# Minimum order of a Chebyshev low-pass filter

## Problem

A lossless low-pass filter works between a source of resistance $R_1$ and a load $R_2$. Its loss may be at most $A_p$ dB for $0\le\omega\le\omega_p$ and must be at least $A_s$ dB for all $\omega\ge\omega_s$, where $0<A_p<A_s$ and $0<\omega_p<\omega_s$.

(a) Find the form of the Chebyshev polynomial $T_n$ inside and outside the passband.

(b) Turn the two loss limits into conditions on the ripple parameter and on $n$.

(c) Derive the minimum order of the Chebyshev filter.

(d) Show that no LC low-pass ladder with fewer elements meets the same limits.

(e) Find which terminations a Chebyshev ladder needs.

(f) Apply the result to the clean-up filter of a clock synthesizer.

## Premises and conventions

The gain $G$ is the power delivered to the load divided by the available power of the source. The loss in decibels is

$$A(\omega)=-10\log_{10}G(\omega).$$

Frequencies are scaled to the passband edge:

$$x=\frac{\omega}{\omega_p},\qquad \Omega=\frac{\omega_s}{\omega_p}>1 .$$

A Chebyshev filter of order $n\ge1$ with ripple edge $\omega_p$ is defined by

$$G=\frac{1}{1+\varepsilon^2T_n^2(x)},\qquad \varepsilon>0,$$

where $T_0=1$, $T_1=x$ and $T_{m+1}=2xT_m-T_{m-1}$. The function arccosh denotes the non-negative branch. Three abbreviations carry the loss limits:

$$\delta_p=\sqrt{10^{A_p/10}-1},\qquad \delta_s=\sqrt{10^{A_s/10}-1},\qquad k=\frac{\delta_s}{\delta_p}.$$

Since $A_s>A_p>0$, both $\delta$ are positive and $k>1$.

## Solution

### (a) The polynomial inside and outside the passband

The addition theorems give

$$\cos(m+1)\theta+\cos(m-1)\theta=2\cos\theta\cos m\theta,$$

$$\cosh(m+1)u+\cosh(m-1)u=2\cosh u\cosh mu .$$

With $x=\cos\theta$, the sequence $\cos m\theta$ therefore obeys the recursion of $T_m$ and has the same two starting values, $1$ and $x$. With $x=\cosh u$, the same holds for $\cosh mu$. By induction,

$$T_n(\cos\theta)=\cos n\theta,\qquad T_n(\cosh u)=\cosh nu .$$

Two facts follow.

- For $-1\le x\le1$, $|T_n(x)|\le1$. At the $n+1$ points $x_i=\cos(i\pi/n)$, $i=0,\dots,n$, the polynomial takes the values $(-1)^i$. In particular $T_n(1)=1$.
- For $x\ge1$, $T_n(x)=\cosh(n\,\mathrm{arccosh}\,x)$. Both cosh (for non-negative argument) and arccosh increase strictly, so $T_n$ increases strictly from $1$.

### (b) The loss limits as inequalities

The loss of the Chebyshev filter is

$$A=10\log_{10}\left[1+\varepsilon^2T_n^2(x)\right],$$

which increases with $T_n^2$.

**Passband.** On $0\le x\le1$ the largest value of $T_n^2$ is $1$, reached at $x=1$. The limit holds throughout the passband if and only if

$$10\log_{10}(1+\varepsilon^2)\le A_p\quad\Longleftrightarrow\quad \varepsilon\le\delta_p .$$

**Stopband.** On $x\ge\Omega$ the smallest value of $T_n^2$ is $T_n^2(\Omega)$, because $T_n$ increases there. The limit holds throughout the stopband if and only if

$$10\log_{10}\left[1+\varepsilon^2T_n^2(\Omega)\right]\ge A_s\quad\Longleftrightarrow\quad \varepsilon\,T_n(\Omega)\ge\delta_s .$$

Together, the ripple parameter must lie in the interval

$$\frac{\delta_s}{T_n(\Omega)}\le\varepsilon\le\delta_p .$$

### (c) The minimum order

A suitable $\varepsilon$ exists if and only if this interval is not empty, which means

$$T_n(\Omega)\ge\frac{\delta_s}{\delta_p}=k .$$

Since $\Omega>1$, part (a) turns this into

$$\cosh(n\,\mathrm{arccosh}\,\Omega)\ge k .$$

Both sides are at least $1$, and arccosh increases there, so it may be applied without changing the direction of the inequality:

$$n\,\mathrm{arccosh}\,\Omega\ge\mathrm{arccosh}\,k .$$

Division by the positive number $\mathrm{arccosh}\,\Omega$ gives

$$\boxed{\,n\ge\nu=\frac{\mathrm{arccosh}\sqrt{\dfrac{10^{A_s/10}-1}{10^{A_p/10}-1}}}{\mathrm{arccosh}(\omega_s/\omega_p)}\,}$$

Each step was an equivalence. The condition is therefore necessary and sufficient, and the minimum order is the smallest integer not below $\nu$:

$$n_{\min}=\lceil\nu\rceil .$$

For evaluation with logarithms, use $\mathrm{arccosh}\,y=\ln\left(y+\sqrt{y^2-1}\right)$. Because

$$k^2-1=\frac{10^{A_s/10}-10^{A_p/10}}{10^{A_p/10}-1},$$

the numerator of $\nu$ becomes

$$\mathrm{arccosh}\,k=\ln\frac{\sqrt{10^{A_s/10}-1}+\sqrt{10^{A_s/10}-10^{A_p/10}}}{\sqrt{10^{A_p/10}-1}} .$$

### (d) No shorter LC low-pass ladder exists

Consider any ladder of $n$ ideal elements, each a series inductor or a shunt capacitor. The proof has three steps.

**Step 1: the form of the gain.** Let $V_1,I_1$ be the input voltage and current, and $V_2,I_2$ those delivered to the load. The chain matrices of a series inductor and a shunt capacitor are

$$\begin{pmatrix}1&j\omega L\\0&1\end{pmatrix},\qquad\begin{pmatrix}1&0\\j\omega C&1\end{pmatrix}.$$

Both have determinant 1, real even diagonal entries and imaginary odd off-diagonal entries. Matrix multiplication preserves these properties. The whole ladder thus obeys

$$V_1=aV_2+jb\,I_2,\qquad I_1=jc\,V_2+d\,I_2,\qquad ad+bc=1,$$

where $a,d$ are real even polynomials in $\omega$ and $b,c$ are real odd ones. Each of the $n$ factors raises the degree by at most one, so all four have degree at most $n$.

With source voltage $V_S=V_1+R_1I_1$ and $I_2=V_2/R_2$,

$$V_S=\frac{V_2}{R_2}\left[aR_2+dR_1+j(b+cR_1R_2)\right].$$

For rms amplitudes, the load power is $|V_2|^2/R_2$ and the available power is $|V_S|^2/(4R_1)$. Their ratio is

$$G=\frac{4R_1R_2}{(aR_2+dR_1)^2+(b+cR_1R_2)^2}.$$

Write $1/G=1+F$. Subtracting $1=ad+bc$ from $1/G$ changes the signs of the two cross terms:

$$F=\frac{(aR_2-dR_1)^2+(b-cR_1R_2)^2}{4R_1R_2}\ge0 .$$

Hence $F$, written as a function of $x$, is an even real polynomial of degree at most $2n$.

**Step 2: a bound outside the passband.** Let $N=2n$, and let $P$ be a real polynomial of degree at most $N$ with $|P(x)|\le1$ on $[-1,1]$. Then $|P(\Omega)|\le T_N(\Omega)$.

Suppose instead that $|P(\Omega)|>T_N(\Omega)$. Set

$$q=\frac{T_N(\Omega)}{P(\Omega)},\qquad Q(x)=T_N(x)-qP(x),\qquad |q|<1 .$$

At the $N+1$ points $\cos(i\pi/N)$, $T_N$ equals $(-1)^i$ while $|qP|<1$. So $Q$ has the sign $(-1)^i$ there, and its $N$ sign changes give $N$ distinct zeros in $(-1,1)$. A further zero lies at $\Omega$. A polynomial of degree at most $N$ with $N+1$ distinct zeros vanishes identically, which contradicts $Q(1)>0$.

**Step 3: application to the ladder.** The passband limit requires $0\le F\le\delta_p^2$ for $0\le x\le1$, and evenness extends this to $-1\le x\le1$. The polynomial

$$P(x)=\frac{2F(x)}{\delta_p^2}-1$$

then satisfies the premises of Step 2. Therefore

$$F(\Omega)\le\delta_p^2\,\frac{1+T_{2n}(\Omega)}{2}=\delta_p^2\,T_n^2(\Omega).$$

The last equality is $1+\cosh2v=2\cosh^2v$ with $v=n\,\mathrm{arccosh}\,\Omega$.

The stopband limit requires $F(\Omega)\ge\delta_s^2$. Both limits together demand $T_n(\Omega)\ge k$, the same inequality as in part (c). Every LC low-pass ladder that meets the limits thus has at least $\lceil\nu\rceil$ elements, whatever its element values and terminations.

### (e) Terminations of the Chebyshev ladder

At $\omega=0$ the chain matrix is the unit matrix, so $a=d=1$, $b=c=0$ and

$$F(0)=\frac{(R_1-R_2)^2}{4R_1R_2}.$$

The Chebyshev response requires $F(0)=\varepsilon^2T_n^2(0)$, where $T_n(0)=\cos(n\pi/2)$.

- For odd $n$, $T_n(0)=0$, which forces $R_1=R_2$.
- For even $n$, $T_n^2(0)=1$, which forces $(R_1-R_2)^2=4\varepsilon^2R_1R_2$ and hence unequal resistances.

### (f) Illustration: clean-up filter of a clock synthesizer

The output of a 1 GHz clock synthesizer has its fundamental at $f_0=$ 1 GHz and its harmonics at integer multiples of $f_0$. The filter is to pass the fundamental and suppress every harmonic. The specification is:

- passband edge $f_p=$ 1.2 GHz with $A_p=$ 0.1 dB;
- stopband edge at the second harmonic, $f_s=2f_0=$ 2 GHz, with $A_s=$ 40 dB;
- source and load resistance 50 Ω each.

The elements are ideal, as in the premises.

**Order.** The loss limits give

$$\delta_p=0.153,\qquad \delta_s=100,\qquad k=655.$$

The frequency ratio is $\Omega=f_s/f_p=$ 1.67. Hence

$$\nu=\frac{\mathrm{arccosh}\,k}{\mathrm{arccosh}\,\Omega}=\frac{7.18}{1.10}=6.53,\qquad n_{\min}=7.$$

**Check of neighbouring orders.** With the largest permitted ripple, $\varepsilon=\delta_p$, the polynomials give these losses at the stopband edge:

| Order | $T_n(\Omega)$ | Loss at $f_s$ (dB) | Required loss reached |
|---|---|---|---|
| 6 | 365 | 34.9 | no |
| 7 | 1090 | 44.4 | yes |

The surplus at order 7 can be exchanged for smaller ripple. By part (b), any passband ripple from 0.0362 dB to 0.1 dB meets the specification.

Order 6 is still below the required 40 dB at the stopband edge $f_s$, whereas order 7 is already above it. The curves show the loss of both filters against frequency for $f_p=$ 1.2 GHz and the largest permitted ripple, $\varepsilon=\delta_p$. Order 6 reaches the required loss only at 2.17 GHz, order 7 at 1.89 GHz.

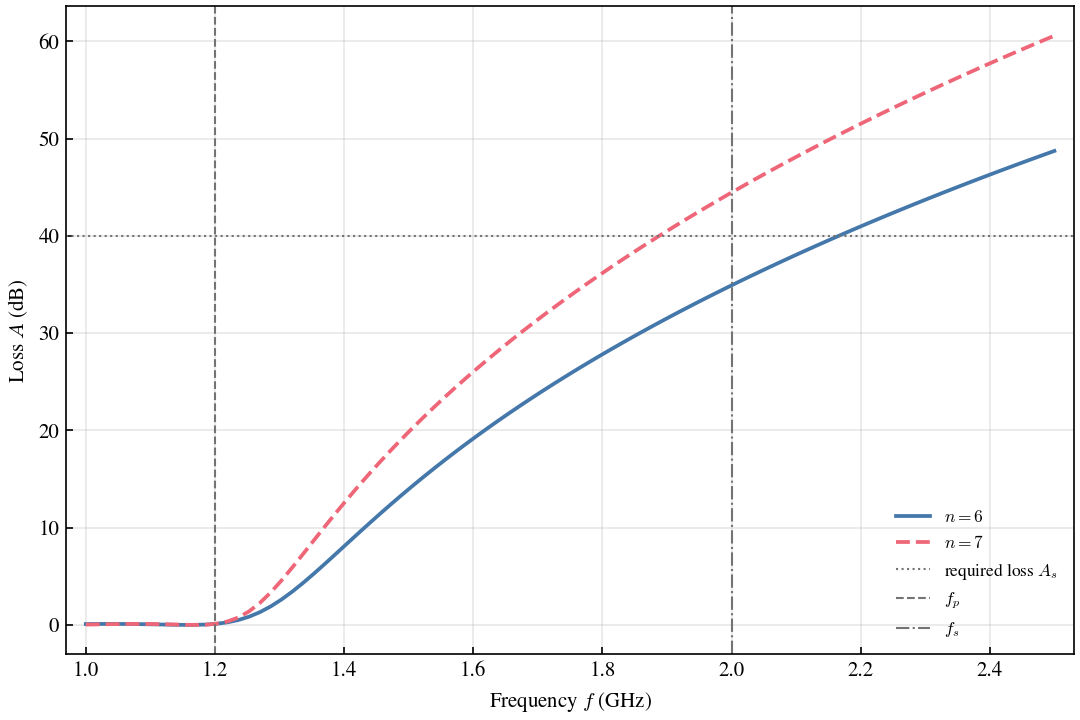

**A ladder that attains the bound.** The order is odd, so the equal terminations agree with part (e). For a Chebyshev ladder of odd order $n$ with equal terminations $R$, Takahasi's element formulas are

$$g_1=\frac{2\alpha_1}{\gamma},\qquad g_i=\frac{4\alpha_{i-1}\alpha_i}{\beta_{i-1}\,g_{i-1}}\quad(i=2,\dots,n),$$

$$\gamma=\sinh\left(\frac1n\,\mathrm{arcsinh}\frac1\varepsilon\right),\quad \alpha_i=\sin\frac{(2i-1)\pi}{2n},\quad \beta_i=\gamma^2+\sin^2\frac{i\pi}{n}.$$

Starting with a shunt capacitor, odd positions have $C_i=g_i/(R\,\omega_p)$ and even positions have $L_i=g_iR/\omega_p$, with $\omega_p=2\pi f_p$. For $n=7$ and $\varepsilon=\delta_p$ the ladder is symmetric:

| Elements | $g_i$ | Value |
|---|---|---|
| $C_1=C_7$ | 1.18 | 3.13 pF |
| $L_2=L_6$ | 1.42 | 9.44 nH |
| $C_3=C_5$ | 2.10 | 5.56 pF |
| $L_4$ | 1.57 | 10.4 nH |

Multiplying the seven chain matrices and inserting the result into the gain formula of part (d) reproduces $1/G=1+\delta_p^2T_7^2(x)$ at $x=1/4,2/4,\dots,8/4$, within a relative tolerance of $10^{-8}$. Both sides are even polynomials of degree at most 14, so their eight coefficients are fixed by these eight values.

The ladder has a loss of 0.0333 dB at the fundamental, 44.4 dB at the second harmonic and 72.9 dB at the third. The minimum order for this specification is **$n=$ 7**.